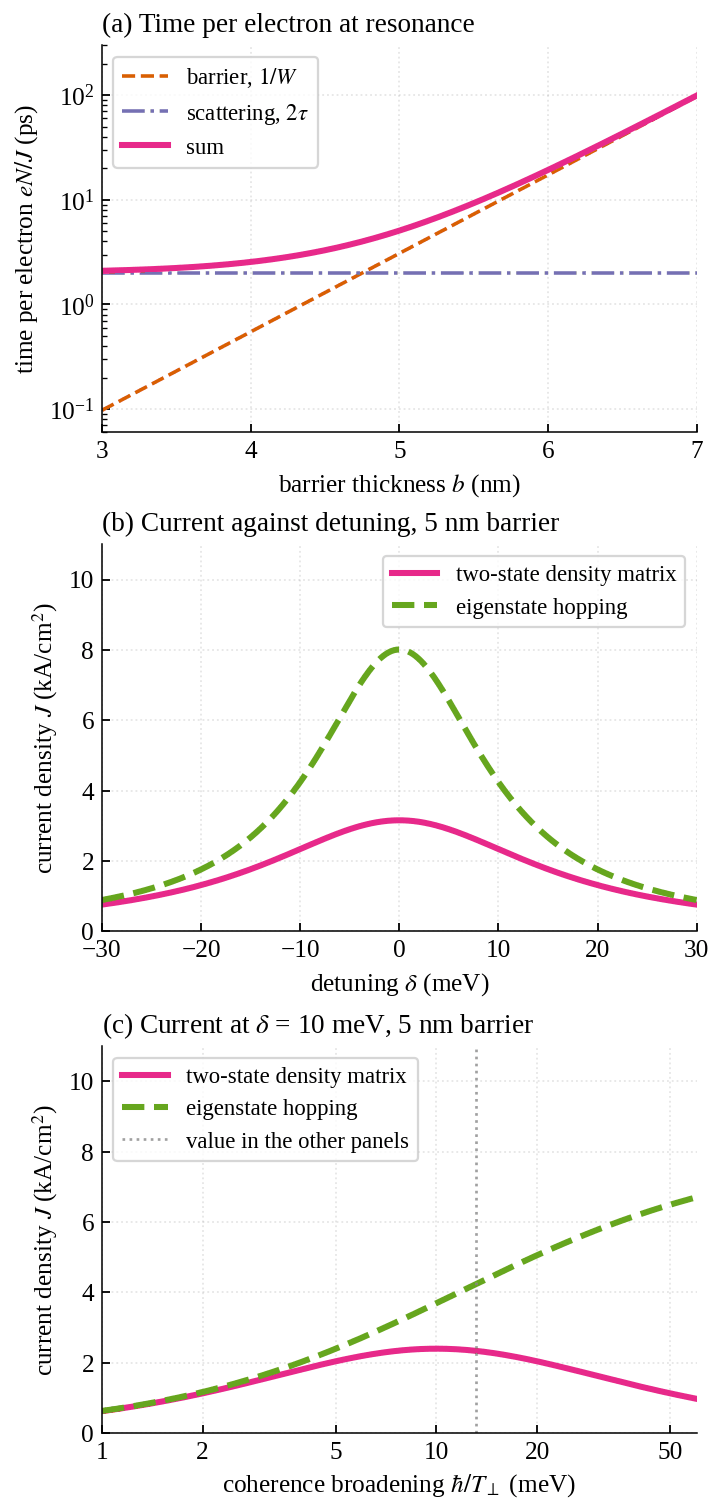

**1. Two models describe tunnelling between a modelled pair of GaInAs/AlInAs wells. Hopping ignores coherence between eigenstates; the density matrix keeps it. At which detuning in (b) should you compare them?**

At the common peak, where the gap is widest. Towards ±30 meV the curves nearly merge.

**2. The electron density $N$ is uncertain, so one peak height can't decide. What can?**

The ratio of resonant currents for 5 and 6 nm barriers with equal $N$ and equal lifetime $\tau$ of the receiving state. The solid curve in (a) predicts a drop by a factor of about 4. Hopping predicts none: at resonance its eigenstates span both wells equally, however thick the barrier, so it follows the flat line.

**3. With only one device, held at 10 meV detuning, which way should you change the broadening?**

Upwards from the dotted line in (c), where the two slopes have opposite signs. Downwards, both currents eventually fall.

**4. Extra scattering may also shorten $\tau$. Could that hide the density-matrix signature?**

Not if you reach 50 meV. With $J$ in kA/cm², the time per electron is $16/J$ ps. The solid curve gives about 7 ps at the dotted line and 14 ps at 50 meV. Scattering contributes only $2\tau$, the flat line in (a). Removing all of it still leaves about 12 ps, so the current must fall.